Dear colleague,

The potential drop from the surface to the centre of your doped double-gate body follows from three potentials and two kinds of capacitor. For a body of thickness $t$ with uniform acceptor density $N_a$ and permittivity $\varepsilon$, the claim is

$$\psi_s-\psi_0=\frac{qN_at^2}{8\varepsilon},\tag{1}$$

whatever the gate voltage, as long as the body is fully depleted and its mobile charge is neglected. I derive this first from the three-node model, then from the continuous Poisson equation, and then put in numbers for GaAs.

**Conventions and premises**

Let $x$ run across the body, with $x=0$ at the centre and the faces at $x=\pm h$, where $h=t/2$. The charge $q$ is positive, and an electron has potential energy $-q\psi$. The channel is long, so $\psi$ depends on $x$ alone. Every acceptor is ionised, which makes the charge density $-qN_a$. Both gates carry the same voltage and have the same insulator capacitance $C_i$ per area. The insulators and interfaces hold no charge.

The zero of $\psi$ is a neutral piece of the same doped semiconductor, sharing one Fermi level with the body. The gate drive $U$ is the gate voltage minus its flat-band value.

**Three nodes**

Place one node at each face and one at the centre, with potentials $\psi_L$, $\psi_0$ and $\psi_R$. Neighbouring nodes are joined by a capacitance per area $C_b=\varepsilon/h=2\varepsilon/t$. Each face node is joined to its gate by $C_i$.

Let $Q=qN_at$ be the magnitude of the acceptor charge per area. The centre node represents a slice of thickness $h$ and carries $-Q/2$. Each face node represents a slice of thickness $h/2$ and carries $-Q/4$. The charge on a node equals the sum of capacitance times potential difference over its links, so

$$\begin{aligned}
(C_i+C_b)\psi_L-C_b\psi_0&=C_iU-\tfrac{Q}{4},\\
-C_b\psi_L+2C_b\psi_0-C_b\psi_R&=-\tfrac{Q}{2},\\
(C_i+C_b)\psi_R-C_b\psi_0&=C_iU-\tfrac{Q}{4}.
\end{aligned}\tag{2}$$

Subtracting the third line from the first gives $(C_i+C_b)(\psi_L-\psi_R)=0$. The two faces therefore share one potential, $\psi_s$. The middle line becomes $2C_b(\psi_s-\psi_0)=Q/2$, or

$$\psi_s-\psi_0=\frac{Q}{4C_b}=\frac{qN_at^2}{8\varepsilon}.$$

This is equation (1). Adding all three lines of (2) cancels every $C_b$ and leaves

$$\psi_s=U-\frac{Q}{2C_i},\qquad
\psi_0=U-\frac{Q}{2C_i}-\frac{Q}{4C_b}.\tag{3}$$

A change in $U$ moves all three potentials by the same amount. The links inside the body see no change in voltage, so the drop stays fixed. The insulator capacitance affects the common level but not the drop.

**The continuous body**

Poisson's equation inside the body is

$$\frac{d^2\psi}{dx^2}=\frac{qN_a}{\varepsilon}.\tag{4}$$

By symmetry the slope vanishes at $x=0$. Two integrations give

$$\psi(x)=\psi_0+\frac{qN_a}{2\varepsilon}x^2,\tag{5}$$

and setting $x=t/2$ returns equation (1). The surface lies at the higher potential because the acceptor charge is negative.

The agreement has a reason. Multiply (4) by the tent function $w(x)=1-|x|/h$, which is one at the centre and zero at the faces, and integrate by parts:

$$\frac{\psi_L-2\psi_0+\psi_R}{h}
=\int_{-h}^{h}w(x)\frac{d^2\psi}{dx^2}\,dx
=\frac{qN_a}{\varepsilon}\int_{-h}^{h}w(x)\,dx
=\frac{qN_ah}{\varepsilon}.\tag{6}$$

Multiplied by $-\varepsilon$, this is the middle line of (2). For the left face use the half-tent $-x/h$ on $-h\le x\le0$. It gives

$$-\psi'(-h)+\frac{\psi_0-\psi_L}{h}=\frac{qN_ah}{2\varepsilon}.$$

Continuity of the displacement field at that face requires $-\varepsilon\psi'(-h)=C_i(U-\psi_L)$, and the first line of (2) follows. The third is its mirror image. The three-node equations are thus consequences of Poisson's equation, and their node potentials coincide with those of the continuous body.

Between the nodes the two descriptions differ. Write $D=\psi_s-\psi_0$ and $s=|x|/h$. A straight line between the nodes rises as $Ds$, while the parabola rises as $Ds^2$. Their difference is

$$D(s-s^2)=D\left[\tfrac14-\left(s-\tfrac12\right)^2\right],$$

which peaks at $D/4$, halfway between centre and face. Three nodes suffice for the drop; the profile needs equation (5).

**Numbers for your GaAs body**

Take $t=$ 25 nm, $N_a=$ 3 × 10¹⁷ cm$^{-3}$ and a temperature of 300 K. The compiled static dielectric constant of GaAs at this temperature is 12.87 (Rakita 2019). For each gate insulator I use an assumed relative permittivity of 9 and an assumed thickness of 3 nm. Then

- the acceptor charge per area is $Q=$ 0.120 µC/cm$^2$;
- the capacitances are $C_b=$ 0.912 µF/cm$^2$ and $C_i=$ 2.66 µF/cm$^2$;
- the drop is $D=$ 33.0 mV.

Solving the three equations at two gate drives gives:

| $U$ (V) | $\psi_s$ (V) | $\psi_0$ (V) | $\psi_s-\psi_0$ (mV) |
|---:|---:|---:|---:|
| 0.5 | 0.4774 | 0.4444 | 33.0 |
| 0.8 | 0.7774 | 0.7444 | 33.0 |

The levels in the two middle columns depend on the assumed insulator. The last column does not. Halfway between centre and face, the straight-line profile lies 8.24 mV above the parabola.

The straight line between the nodes is compared with the parabola of equation (5) from the centre to one face, for $t=$ 25 nm and $N_a=$ 3 × 10¹⁷ cm$^{-3}$; the other half of the body is the mirror image. The two profiles meet at the centre and at the face, and the straight line lies above the parabola everywhere in between.

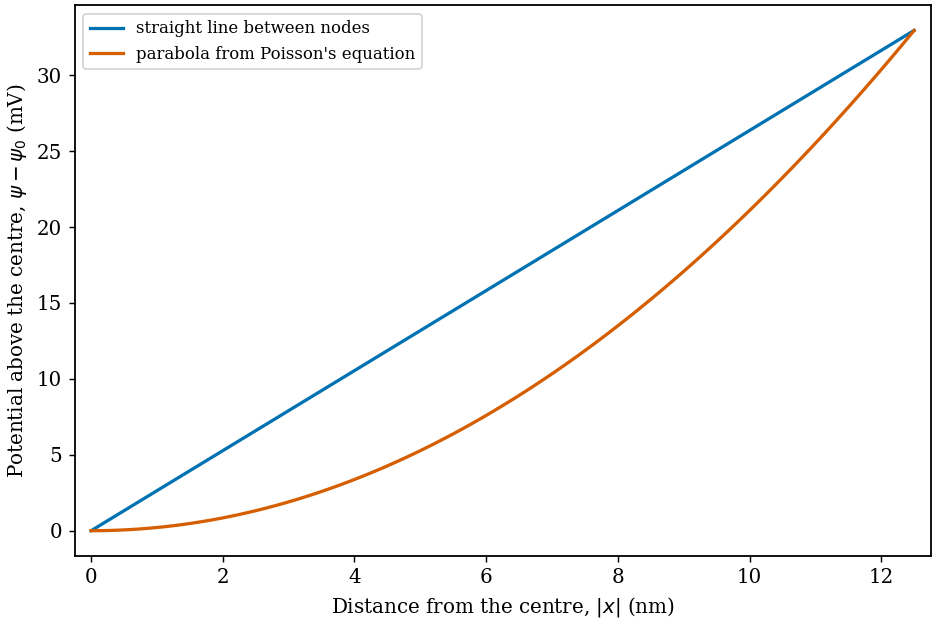

**Is the mobile charge small at these drives?**

For Boltzmann statistics, and with the zero of potential chosen above,

$$\frac{p}{N_a}=e^{-q\psi/k_BT},\qquad
\frac{n}{N_a}=\frac{n_i^2}{N_a^2}\,e^{q\psi/k_BT}.\tag{7}$$

I take an assumed intrinsic density $n_i=$ 10⁷ cm$^{-3}$. Holes are densest at the centre at the lower drive, where (7) gives $p/N_a=$ 3.4 × 10⁻⁸. Electrons are densest at the surface at the higher drive, where $n/N_a=$ 1.3 × 10⁻⁸. Both fractions are below 10⁻⁶.

To turn this into a correction to the drop, replace $N_a$ in (6) by $N_a+n-p$, with $n$ and $p$ evaluated on the depleted profile. Since $w$ is nowhere negative, this first correction changes $D$ by a fraction smaller than 10⁻⁶ at either drive.

The fixed drop also fixes how these few electrons are distributed. From (7), their density at the surface exceeds that at the centre by the factor

$$\frac{n(\pm h)}{n(0)}=e^{qD/k_BT},$$

which is 3.58 for your body. Within the depleted range, raising the gate voltage multiplies the electron density by the same factor at every depth and leaves the shape of its profile unchanged.